\section*{Appendix: Round-trip rate of reversible and non-reversible parallel tempering}

\subsection*{Definitions and result}

Let $N+1$ replicas occupy levels $i=0,\dots,N$ with inverse temperatures $\beta_0<\dots<\beta_N$, where $\beta=1/(k_BT)$. The potential energy has the canonical density $p_\beta(U)=g(U)e^{-\beta U}/Z(\beta)$, with density of states $g$ and with $Z$ finite on an open interval containing $[\beta_0,\beta_N]$. Pair $i$ joins levels $i-1$ and $i$ and has spacing $\delta_i=\beta_i-\beta_{i-1}$. Its Metropolis acceptance rate is
\begin{equation}\label{eq:accept}
s_i=1-r_i=\left\langle\min\left\{1,e^{-\delta_i(U_{i-1}-U_i)}\right\}\right\rangle>0 ,
\end{equation}
where the two energies are independent and canonical at their levels.

A scan is a local update at every level, followed by swap attempts on all even or all odd pairs. The reversible, stochastic even--odd scheme (SEO) chooses the parity with a fair coin. The non-reversible, deterministic scheme (DEO) alternates it. We assume full local decorrelation: each local update draws a canonical energy independently of the other levels and of the past. Attempts on pair $i$ then succeed independently with probability $s_i$.

A round trip takes one replica from level $0$ to level $N$ and back. Let $\tau$ be the long-run mean number of round trips per scan, summed over all replicas. We show that
\begin{equation}\label{eq:rates}
\tau_{\mathrm{SEO}}=\frac{1}{2(N+K)},\qquad
\tau_{\mathrm{DEO}}=\frac{1}{2(1+K)},\qquad
K=\sum_{i=1}^{N}\frac{r_i}{1-r_i}.
\end{equation}
When the largest spacing $\delta_{\max}$ tends to zero at fixed end temperatures, $\tau_{\mathrm{SEO}}\to0$, whereas
\begin{equation}\label{eq:limit}
\tau_{\mathrm{DEO}}\to\frac{1}{2+2\Lambda},\qquad
\Lambda=\int_{\beta_0}^{\beta_N}\lambda(\beta)\,d\beta,\qquad
\lambda(\beta)=\tfrac12\langle|U-U'|\rangle_\beta ,
\end{equation}
with $U$ and $U'$ drawn independently from $p_\beta$. At fixed $N$ and fixed $\sum_i r_i$, both rates are largest for equal $r_i$. Both routes use the identity $\sum_i 1/s_i=N+K$.

\subsection*{Route 1: first-passage times of one replica}

\paragraph{Stochastic scheme.}
The level of a tagged replica is a Markov chain that crosses pair $i$, from either side, with probability $s_i/2$ per scan. Let $a_i$ be the mean time to reach level $i$ from level $i-1$. It is finite because the chain is finite and every $s_i$ is positive. After a step down, the replica needs the mean time $a_{i-1}+a_i$. Conditioning on the first scan, with $s_0=0$, gives
\begin{equation}
a_i=1+\frac{s_{i-1}}{2}(a_{i-1}+a_i)+\left(1-\frac{s_{i-1}+s_i}{2}\right)a_i .
\end{equation}
Hence $s_ia_i=2+s_{i-1}a_{i-1}$ and $a_i=2i/s_i$. Reflecting the ladder gives the mean time from $i$ down to $i-1$ as $b_i=2(N+1-i)/s_i$. A replica cannot skip a level, so the mean duration of a round trip is
\begin{equation}\label{eq:tseo}
t_{\mathrm{SEO}}=\sum_{i=1}^N(a_i+b_i)=2(N+1)(N+K).
\end{equation}

\paragraph{Deterministic scheme.}
Give the replica the state $(i,+)$ if the next scan has the parity of pair $i+1$, and $(i,-)$ if it has that of pair $i$. Since the parity alternates, an accepted swap preserves the sign and a rejection reverses it:
\begin{equation}
\begin{aligned}
(i-1,+)&\to(i,+), & (i,-)&\to(i-1,-) &&\text{with probability } s_i,\\
(i-1,+)&\to(i-1,-), & (i,-)&\to(i,+) &&\text{with probability } r_i .
\end{aligned}
\end{equation}
At the ends, the turns $(0,-)\to(0,+)$ and $(N,+)\to(N,-)$ take one idle scan each.

Now let $a_i$ be the mean time from $(i-1,+)$ to $(i,+)$, and $w_i$ the mean time from $(i,-)$ to $(i,+)$, so that $w_0=1$. A replica in $(i-1,-)$ must pass through $(i-1,+)$ to reach $(i,+)$, which takes the mean time $w_{i-1}+a_i$ in all. Therefore
\begin{equation}
a_i=1+r_i(w_{i-1}+a_i),\qquad w_i=1+s_i(w_{i-1}+a_i).
\end{equation}
Adding these equations gives $w_i=w_{i-1}+2$, so $w_i=2i+1$. The first equation and its mirror image then yield
\begin{equation}
a_i=1+2i\,\frac{r_i}{s_i},\qquad b_i=1+2(N+1-i)\,\frac{r_i}{s_i}.
\end{equation}
Including the two turns,
\begin{equation}\label{eq:tdeo}
t_{\mathrm{DEO}}=2+\sum_{i=1}^N(a_i+b_i)=2(N+1)(1+K).
\end{equation}

In either scheme, successive round trips of a replica are independent and identically distributed. By the renewal theorem each replica completes $1/t$ of them per scan. Expectations add even though the replicas are coupled, so $\tau=(N+1)/t$, and Eqs.~\eqref{eq:tseo} and \eqref{eq:tdeo} give Eq.~\eqref{eq:rates}.

\paragraph{Fine ladder.}
Write $x_+=\max(x,0)$. Equation~\eqref{eq:accept} states that $r_i=\langle1-e^{-v}\rangle$ with $v=\delta_i(U_{i-1}-U_i)_+$. Since $0\le v-(1-e^{-v})\le v^2/2$,
\begin{equation}
r_i=\delta_i\langle(U_{i-1}-U_i)_+\rangle+O(\delta_i^2).
\end{equation}
Drawing $U_i$ at $\beta_{i-1}$ instead changes the average by $O(\delta_i)$, because its derivative with respect to $\beta_i$ is a bounded covariance. At a common temperature, symmetry gives $\langle(U-U')_+\rangle=\lambda$. Thus $r_i=\delta_i\lambda(\beta_{i-1})+O(\delta_i^2)$, and $r_i/s_i$ has the same expansion. The sum $K$ is then a Riemann sum for $\Lambda$ up to $O(\delta_{\max})$. As $N\to\infty$ in this limit, Eq.~\eqref{eq:limit} and $\tau_{\mathrm{SEO}}\to0$ follow.

\paragraph{Best ladder.}
Let $\bar r=\sum_i r_i/N$. Summing the identity
\begin{equation}
\frac{r_i}{1-r_i}=\frac{\bar r}{1-\bar r}+\frac{r_i-\bar r}{(1-\bar r)^2}+\frac{(r_i-\bar r)^2}{(1-r_i)(1-\bar r)^2}
\end{equation}
removes the linear term and leaves $K\ge N\bar r/(1-\bar r)$, with equality when all $r_i$ are equal.

\subsection*{Route 2: steady current of marks}

Mark a replica whenever it is at level $0$, and erase the mark when it reaches level $N$. For each replica, the numbers of erasures and of round trips differ by at most one. Hence $\tau$ equals the mean current of marks into level $N$.

An accepted swap moves a mark up if the lower level is marked and the upper is not, and down in the opposite case. The mean net transfer in an attempt on pair $i$ is therefore $s_i$ times the difference between the marking probabilities of its lower and upper levels. All probabilities below are long-run averages over scans.

\paragraph{Stochastic scheme.}
Let $f_i$ be the probability that level $i$ is marked, so that $f_0=1$ and $f_N=0$. Marks are conserved at interior levels and cannot accumulate there, so every pair carries the same current. Each pair is attempted in half of the scans, giving
\begin{equation}
\tau_{\mathrm{SEO}}=\frac{s_i}{2}(f_{i-1}-f_i).
\end{equation}
Dividing by $s_i/2$ and summing over $i$ gives $2\tau_{\mathrm{SEO}}(N+K)=1$, the first rate in Eq.~\eqref{eq:rates}.

\paragraph{Deterministic scheme.}
Let $x_i$ and $y_i$ be the probabilities that levels $i-1$ and $i$ are marked just before an attempt on pair $i$. Then $x_1=1$ and $y_N=0$, and the transfer per attempt is
\begin{equation}
j_i=s_i(x_i-y_i).
\end{equation}
An interior level $i$ takes part alternately in pairs $i$ and $i+1$, and its state after one attempt is its state before the next:
\begin{equation}
x_{i+1}=y_i+j_i,\qquad y_i=x_{i+1}-j_{i+1}.
\end{equation}
It follows that all $j_i$ have a common value $j$. Substituting $y_i=x_i-j/s_i$ gives
\begin{equation}
x_i-x_{i+1}=j\left(\frac1{s_i}-1\right)=j\,\frac{r_i}{s_i}.
\end{equation}
This also holds for $i=N$ with the definition $x_{N+1}=y_N+j=j$. Summation gives $1-j=jK$. The last pair is attempted in every second scan, so $\tau_{\mathrm{DEO}}=j/2=1/[2(1+K)]$, the second rate in Eq.~\eqref{eq:rates}.

\paragraph{Fine ladder.}
Reweight both levels of pair $i$ to the midpoint $m_i=(\beta_{i-1}+\beta_i)/2$. With $D=U-U'$,
\begin{equation}
p_{\beta_{i-1}}(U)\,p_{\beta_i}(U')=p_{m_i}(U)\,p_{m_i}(U')\,\frac{e^{\delta_iD/2}}{\langle\cosh(\delta_iD/2)\rangle_{m_i}},
\end{equation}
where the denominator follows from normalisation and the symmetry of $D$ at the midpoint. Multiplication by $\min\{1,e^{-\delta_iD}\}$ turns the numerator into $e^{-\delta_i|D|/2}$. Integrating and subtracting from one gives
\begin{equation}\label{eq:midpoint}
r_i=\frac{\langle\sinh(\delta_i|D|/2)\rangle_{m_i}}{\langle\cosh(\delta_iD/2)\rangle_{m_i}}
=\delta_i\lambda(m_i)+O(\delta_i^3).
\end{equation}
The midpoint rule now gives $\sum_i r_i=\Lambda+O(\delta_{\max}^2)$, and expanding $r_i/(1-r_i)$ gives
\begin{equation}\label{eq:kexp}
K=\Lambda+\sum_{i=1}^N r_i^2+O(\delta_{\max}^2).
\end{equation}
The sum of squares is $O(\delta_{\max})$, which proves Eq.~\eqref{eq:limit}.

\paragraph{Best ladder.}
The Cauchy--Schwarz inequality gives $(\sum_i s_i)(N+K)\ge N^2$, with equality for equal $s_i$. Equal rejection rates therefore minimise $K$ at fixed $N$ and $\sum_i r_i$. For ladders with $\delta_{\max}=O(1/N)$, that sum equals $\Lambda$ up to $O(N^{-2})$ wherever the levels lie. By Eq.~\eqref{eq:kexp} the minimum is then $K=\Lambda+\Lambda^2/N+O(N^{-2})$, attained when each interval carries the share $\Lambda/N$ of the integral of $\lambda$.

\subsection*{What each route assumes}

Both routes take fixed levels, positive acceptance rates and the even--odd structure of a scan. Both count time in scans. A scan contains $N+1$ local updates, so the rate per local update is $\tau/(N+1)$, which tends to zero in both schemes as $N\to\infty$.

Route 1 assumes that an attempt succeeds with probability $s_i$ whatever the previous path of the tagged replica. This Markov property underlies the first-step equations and the renewal theorem. In return the route gives the upward and downward passage times separately. Its fine-ladder limit uses bounded second moments of $U$ and the continuity of $\lambda$.

Route 2 assumes that the long-run averages exist and that an attempt succeeds with probability $s_i$ whatever the marks on its two levels. It does not use the independence of successive round trips, and it gives a mean current without passage times. Its fine-ladder expansion uses exponential moments of $U$ and two bounded derivatives of $\lambda$.

Full local decorrelation supplies the probabilistic premises of both routes, together with the product distribution in Eq.~\eqref{eq:accept}. The finiteness of $Z$ on an open interval supplies the moments and the smoothness.

\subsection*{Gaussian energies: a model oxide melt}

Let $g(U)\propto\exp[-(U-U_c)^2/(2\sigma^2)]$ with constants $U_c$ and $\sigma$. Then $p_\beta$ is Gaussian with variance $\sigma^2$ at every $\beta$, and $D$ is Gaussian with mean zero and variance $2\sigma^2$. Hence
\begin{equation}
\lambda=\int_0^\infty\frac{D\,e^{-D^2/(4\sigma^2)}}{2\sigma\sqrt\pi}\,dD=\frac{\sigma}{\sqrt\pi},\qquad
\Lambda=\frac{\sigma(\beta_N-\beta_0)}{\sqrt\pi}.
\end{equation}
Completing the square in Eq.~\eqref{eq:midpoint} gives the denominator $e^{\sigma^2\delta_i^2/4}$ and the same factor times $\operatorname{erf}(\sigma\delta_i/2)$ for the numerator, so that
\begin{equation}
r_i=\operatorname{erf}(\sigma\delta_i/2).
\end{equation}
Equal rejection rates thus correspond to equal spacing in $\beta$.

As a model of a glass-forming gate-oxide melt, take this density of states with an assumed $\sigma=4$~eV for the whole simulation cell, tempered between 2000~K and 4000~K. The model has $\Lambda=6.55$, and equally spaced ladders give the following numbers of scans per round trip.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$N$ & $r_i$ & $K$ & $1/\tau_{\mathrm{SEO}}$ & $1/\tau_{\mathrm{DEO}}$\\
\hline
8 & 0.695 & 18.2 & 52.5 & 38.5\\
16 & 0.392 & 10.3 & 52.6 & 22.6\\
32 & 0.202 & 8.12 & 80.2 & 18.2\\
64 & 0.102 & 7.27 & 143 & 16.5\\
\hline
\end{tabular}
\end{center}

Refining the ladder from $N=16$ to $N=64$ lowers the stochastic rate and raises the deterministic one. At $N=64$ their ratio is $\tau_{\mathrm{DEO}}/\tau_{\mathrm{SEO}}=(N+K)/(1+K)=8.62$. As $N\to\infty$, the deterministic scheme approaches one round trip every $2+2\Lambda=15.1$ scans.

The stochastic rate peaks between $N=8$ and $N=16$ and then falls off as $1/(2N)$, while the deterministic rate keeps rising towards $1/(2+2\Lambda)$. The curves show Eq.~\eqref{eq:rates} against $N$ for ladders equally spaced in $\beta$, with $\sigma=4$ eV and the end temperatures fixed at 2000 K and 4000 K. On the coarsest ladders most swaps are rejected, so $K$ dominates both denominators and the two rates are small and nearly equal.

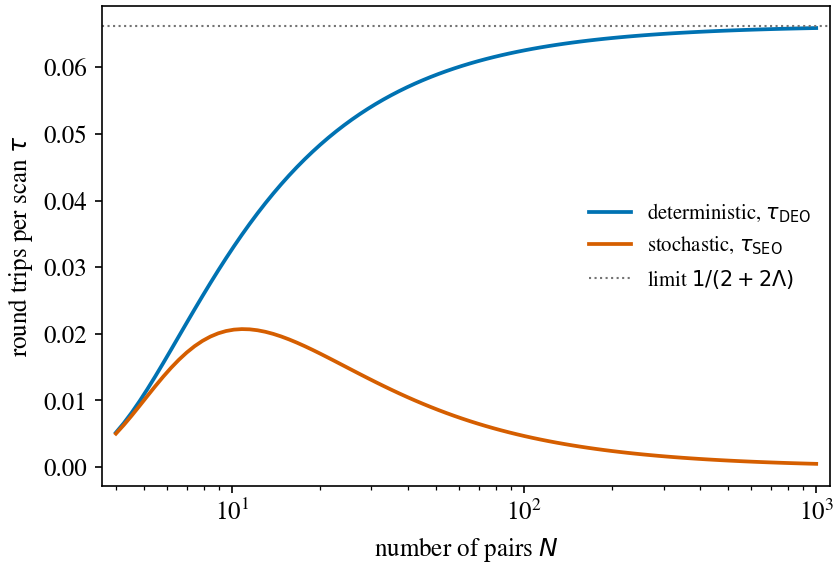

